Student: I have a porous TiO₂ film, water vapour on one side, and a formula that says D_eff = ε D/3. The porosity ε I accept. The 3 looks like a fitted number.

Lecturer: It follows from geometry once the pores are specified. I will derive the diffusivity of one pore, then add up the pores. These are the premises.

(a) Water molecules are points that collide with pore walls and not with each other.
(b) The surface has finished its half-reaction. Every molecule that strikes the wall leaves again from the same spot, so there is no net uptake and no surface diffusion.
(c) Molecules leave diffusely: their directions follow the cosine law and their speeds are those of a thermal gas at the wall temperature T, which is uniform.
(d) The pores are straight circular cylinders that run from one face of the film to the other without intersecting. They are long: I work in the limit of large length over radius, where the regions near the mouths drop out.
(e) Pore directions are isotropic and independent of pore radius.
(f) The flow is steady.

Student: And D_eff multiplies the gradient of what?

Lecturer: Of n, the number of molecules per volume of pore space. The flux j is the number of molecules per time and per area of the whole film, solid included. With x along the film normal, the convention is

j = −D_eff dn/dx.

If you prefer C = εn, the number of gas molecules per volume of film, then for uniform ε the coefficient in front of dC/dx is D_eff/ε. The two must not be mixed.

Student: Start with one pore, then. What does the wall receive?

Lecturer: Take a thermal gas of density n at rest. Its directions are isotropic, so the density per solid angle is n/(4π). Molecules whose path makes an angle χ with the wall normal strike at a rate proportional to cos χ. The integral of cos χ over a hemisphere of directions is π, so the number striking per area and time is

q = (n/4π) v π = nv/4.

Here v is the mean molecular speed. The Maxwell distribution gives v = √(8k_BT/(πm)) for molecular mass m.

Student: That gas is at rest. Yours has a gradient.

Lecturer: So I use the wall rather than the gas as the starting point. Let q(z) be the number of molecules leaving the wall per area and time at position z along the pore axis. By the cosine law, the number leaving per wall area, time and solid angle is (q/π) cos χ. Per area perpendicular to the flight path, it is q/π. I call this the intensity. Without collisions it stays constant along a straight flight, so at any point in the pore the intensity in a given direction is q/π taken at the wall spot where that flight began.

Now try a linear profile,

q(z) = q₀ + gz, with g constant.

Student: Why should the pore choose a linear profile?

Lecturer: Because it satisfies the balance in premise (b), which we can check. Let a flight make an angle α with the +z direction, and let s be the distance it has covered since leaving the wall. It began at z − s cos α, so its intensity is

[q(z) − g s cos α]/π.

Project the flight onto the cross-section. If the projected distance back to the wall is ℓ, then s = ℓ/sin α. Replace α by π − α and keep the projected direction. Then s is unchanged and cos α changes sign.

At a wall point, the arrival rate is the integral of intensity times cos χ. The factor cos χ is sin α times the cosine of an angle in the cross-section, so it is also unchanged by the replacement. The gradient term therefore cancels in pairs. What remains is q(z), equal to the departure rate. The balance holds at every z.

Student: You still need n. Does n = 4q/v survive the gradient?

Lecturer: Yes, by the same pairing. Molecules leaving a spot with rate q have the direction and speed distribution of a thermal gas of density 4q/v. They contribute q/(πv) per solid angle to the density at a point they pass. Integrate over all directions with q taken at the starting spots. The solid angle element is sin α dα dβ, where β is the direction in the cross-section. The gradient term in the integrand is proportional to (ℓ/sin α) cos α sin α = ℓ cos α, which is bounded and cancels between α and π − α. The result is

n(z) = 4q(z)/v, so g = (v/4) dn/dz.

In the long-pore limit I use this linear profile from mouth to mouth, with n at each mouth equal to the vapour density outside.

Student: Now the current. I would guess that it is the area times v times some distance.

Lecturer: The integral supplies the distance. Let I be the net number of molecules crossing a cross-section per time, positive toward +z. An area element perpendicular to the axis sees a flight under the factor cos α, so

I = ∫dA ∫dβ ∫ sin α cos α [q − g s cos α]/π dα, with α from 0 to π.

The q term vanishes because sin α cos α is odd about α = π/2. In the other term, s = ℓ/sin α removes the factor sin α:

I = −(g/π) (∫cos²α dα) ∫dA ∫dβ ℓ = −(g/2) ∫dA ∫dβ ℓ,

because ∫cos²α dα from 0 to π is π/2.

Student: And ℓ depends on the point and on the direction. That looks unpleasant.

Lecturer: Fix the direction β first and cut the disc into chords parallel to it. A chord at distance y from the centre has length 2√(r² − y²). Along it, ℓ runs from 0 to the chord length, so the integral of ℓ along the chord is half the squared length, 2(r² − y²). Integrate over y from −r to r:

∫2(r² − y²) dy = 8r³/3.

Every direction β gives the same value, so integration over β multiplies it by 2π. Hence

I = −(g/2) · 2π · 8r³/3 = −(8π/3) r³ g.

Insert g = (v/4) dn/dz:

I = −(2π/3) r³ v dn/dz = −πr² D_K dn/dz, with D_K = (2/3) r v.

This D_K is the Knudsen diffusivity of a long cylinder of radius r.

Student: One slip in a chord integral would change the 2/3. Can you get it without counting a flux?

Lecturer: Follow one molecule as a random walk along z, with immediate re-emission after each collision. Its flights are independent by premise (c). Their mean displacement along z is zero by symmetry, so the diffusivity is the mean squared displacement per flight divided by twice the mean flight time.

Measure β now from the inward wall normal, between −π/2 and π/2. The cosine law gives the probability of a direction as

(1/π) sin²α cos β dα dβ.

One factor sin α comes from the solid angle and the other from cos χ = sin α cos β. The projected chord from a wall point is 2r cos β. The flight length is therefore 2r cos β/sin α, and the displacement along the axis is 2r cos β cos α/sin α.

The mean squared displacement is

(4r²/π) ∫cos³β dβ ∫cos²α dα = (4r²/π)(4/3)(π/2) = 8r²/3.

The mean flight length is

(2r/π) ∫cos²β dβ ∫sin α dα = (2r/π)(π/2)(2) = 2r.

Student: Then the mean time is 2r/v? The mean of 1/speed is not 1/v in a thermal gas.

Lecturer: In the gas it is not, but molecules leaving a wall are weighted by their speed c. With the gas speed distribution f(c), their mean of 1/c is

∫(1/c) c f dc / ∫c f dc = 1/v,

because the numerator is the normalisation of f. Speed and direction are independent on departure, so the mean time is 2r/v. The diffusivity is

(8r²/3)/(2 · 2r/v) = (2/3) r v.

Both routes give the same D_K.

Student: Fine. Now tilt the pore by an angle θ from the film normal. It gets longer by 1/cos θ, so the current drops by cos θ. Average cos θ over a hemisphere and I get 1/2, not 1/3.

Lecturer: You have the current in one pore. You have not yet counted how many pores there are. Let the film have thickness L and face area A. Let Λ be the total pore length per film volume, and let u = cos θ, with each axis assigned the sense that makes u positive. For isotropic axes, the solid angle element sin θ dθ makes u uniform between 0 and 1.

Consider the pores of radius r whose u lies in a small interval du. Their total length in the film is ΛAL du times the fraction of pore length that has this radius. Each pore has length L/u. Their number is therefore

(ΛAL du)/(L/u) = ΛA u du, times the same radius fraction.

A steep pore uses little length to cross the film, so a given length supplies more crossings. That is the second cosine.

Student: So one cosine is for the gradient and one is for the count.

Lecturer: Yes. Let Δn be the density at the entry face minus the density at the exit face. The gradient along a pore has magnitude uΔn/L, and its current is πr²D_K uΔn/L. Multiply by the number of pores, sum over radii and directions, and divide by A:

j = Λ π ⟨r²D_K⟩ (∫u² du) Δn/L.

The angle brackets denote an average over radii weighted by pore length. The product of separate averages is allowed because radius and direction are independent. The integral from 0 to 1 is 1/3.

Student: An oblique pore also carries molecules sideways. Did you lose those?

Lecturer: For every pore direction there is an equally frequent one with the same θ and the opposite sideways component. The sideways flux sums to zero. The 1/3 also follows without an integral: the squares of the three components of a unit vector add to 1, and isotropy makes their averages equal.

Now eliminate Λ. Pores that do not intersect have additive volumes, so

ε = Λπ⟨r²⟩.

Put D_K = (2/3) r v into the flux and use −dn/dx = Δn/L:

D_eff = (ε/3) (2v/3) ⟨r³⟩/⟨r²⟩.

That is the result. Define the tortuosity factor τ by

D_eff = ε D̄/τ, with D̄ = (2v/3) ⟨r³⟩/⟨r²⟩.

Then τ = 3.

Student: I object to the word tortuosity. These pores are straight. And if the factor comes from path length, I should average the path. How long is the average pore?

Lecturer: That depends on what you average over. The number of pores with a given u is proportional to u, so the normalised weight per pore is 2u du. The mean length per pore is

L ∫(1/u) 2u du = 2L.

Its square, divided by L², gives 4, not 3. Averaged over pore length instead, the mean of 1/u is ∫du/u from 0 to 1, which diverges. Neither average is the transport factor. Here τ is 1/⟨cos²θ⟩, with the average taken over pore length.

Student: Can I recover 3 by counting mouths on the surface? That is what I would see from above.

Lecturer: Take one common radius. There are ΛA∫u du = ΛA/2 pores, so N = Λ/2 mouths per face area. The face cuts a tilted cylinder in an ellipse of area πr²/u. With the weight 2u du, the open fraction of the face is

Nπr² ∫(1/u) 2u du = 2Nπr² = ε.

The flux is

j = Nπr²D_K (Δn/L) ∫u · 2u du = (2/3) Nπr²D_K Δn/L.

Insert Nπr² = ε/2 and you obtain j = (ε/3) D_K Δn/L. The mouth count gives the same factor.

Student: Next complaint. Why ⟨r³⟩/⟨r²⟩? I would put the mean radius into D_K and be done.

Lecturer: A pore's current grows as r³, and its share of the porosity grows as r². Their ratio is what enters. You can read ⟨r³⟩/⟨r²⟩ as a mean radius weighted by pore volume, because a length of pore holds volume in proportion to r². So if your radius distribution is given by volume, use its ordinary mean. If it is given by length, use ⟨r³⟩/⟨r²⟩.

Student: Does the choice push the answer in a definite direction?

Lecturer: Draw two radii r and r′ independently from the length-weighted distribution. Then

⟨(r − r′)(r² − r′²)⟩ = 2(⟨r³⟩ − ⟨r⟩⟨r²⟩).

The product on the left is (r − r′)²(r + r′), which is never negative. So ⟨r³⟩/⟨r²⟩ ≥ ⟨r⟩, with equality when all the pore length has one radius. If you insist on ⟨r⟩ in the Knudsen diffusivity, you must write

D_eff = ε (2v/3)⟨r⟩/τ′, with τ′ = 3⟨r⟩⟨r²⟩/⟨r³⟩ ≤ 3.

A τ′ below 3 can therefore come from a spread of radii while the directions stay isotropic.

Student: Put numbers in for water in TiO₂.

Lecturer: Take a free-standing model film with both faces open to water vapour. TiO₂ is the solid skeleton, and under the premises it enters through the pore geometry. I assume a porosity of 0.4 and three pore radii, 5, 10 and 20 nm, with assumed fractions 0.5, 0.3 and 0.2 of the total pore length. The given conditions are T = 450 K, a thickness of 5000 nm, and water pressures of 60 Pa on one face and 20 Pa on the other. The molecular mass is 18.015 amu.

Student: First show me that premise (a) suits those pressures.

Lecturer: For a thermal gas of hard spheres of diameter d, the mean free path is k_BT/(√2 πd²p). With an assumed d of 0.4 nm and the higher of the two pressures, it is 3640 times the diameter of the widest pore. I take the collisionless limit.

The mean speed is

v = √(8k_BT/(πm)) = 727 m/s.

The radius averages are

⟨r⟩ = 9.50 nm,
⟨r²⟩ = 122 nm²,
⟨r³⟩ = 1960 nm³,
⟨r³⟩/⟨r²⟩ = 16.0 nm.

The volume-weighted Knudsen diffusivity and the effective diffusivity follow:

D̄ = (2v/3)⟨r³⟩/⟨r²⟩ = 0.0777 cm²/s,
D_eff = εD̄/3 = 0.0104 cm²/s.

Student: And the flux?

Lecturer: The ideal gas law gives n = p/(k_BT) at each face, so with Δp the pressure difference

j = D_eff Δp/(k_BTL) = 1.33 × 10¹⁷ molecules per cm² and second,

directed toward the face at lower pressure.

Student: Which pores carry it?

Lecturer: Each radius class carries its length fraction times r³, divided by ⟨r³⟩. In order of increasing radius, the shares are 0.0318, 0.153 and 0.815. The widest class has the smallest share of the length and carries more than half of the flux.

Student: And if I had used the mean radius?

Lecturer: To reproduce the same D_eff you would need τ′ = 1.78. With the volume-weighted radius the factor is 3, and for this model film D_eff = 0.0104 cm²/s.

D_eff is plotted here against the radius of the widest pores, once with ⟨r³⟩/⟨r²⟩ and once with ⟨r⟩ in its place, both with the factor 3. The temperature of 450 K, the porosity of 0.4, the other two radii of 5 and 10 nm and all three length fractions are held fixed. The curve with the mean radius lies below the other throughout, and the gap widens as the widest pores grow.

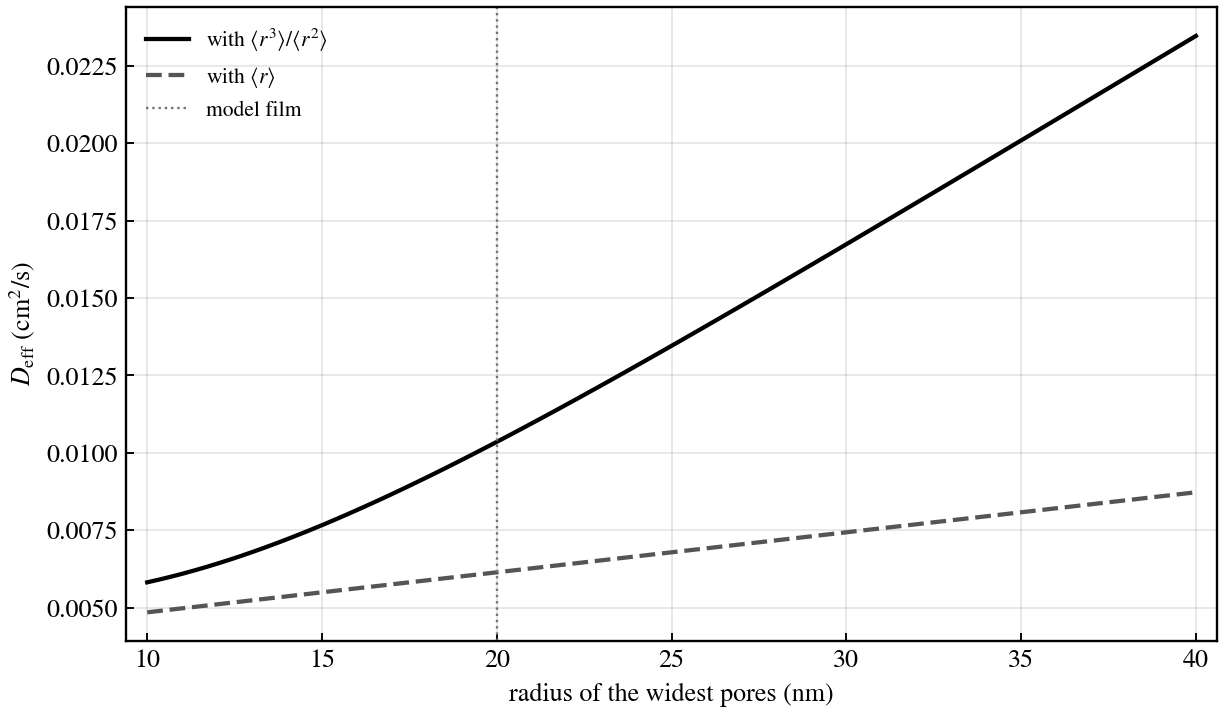

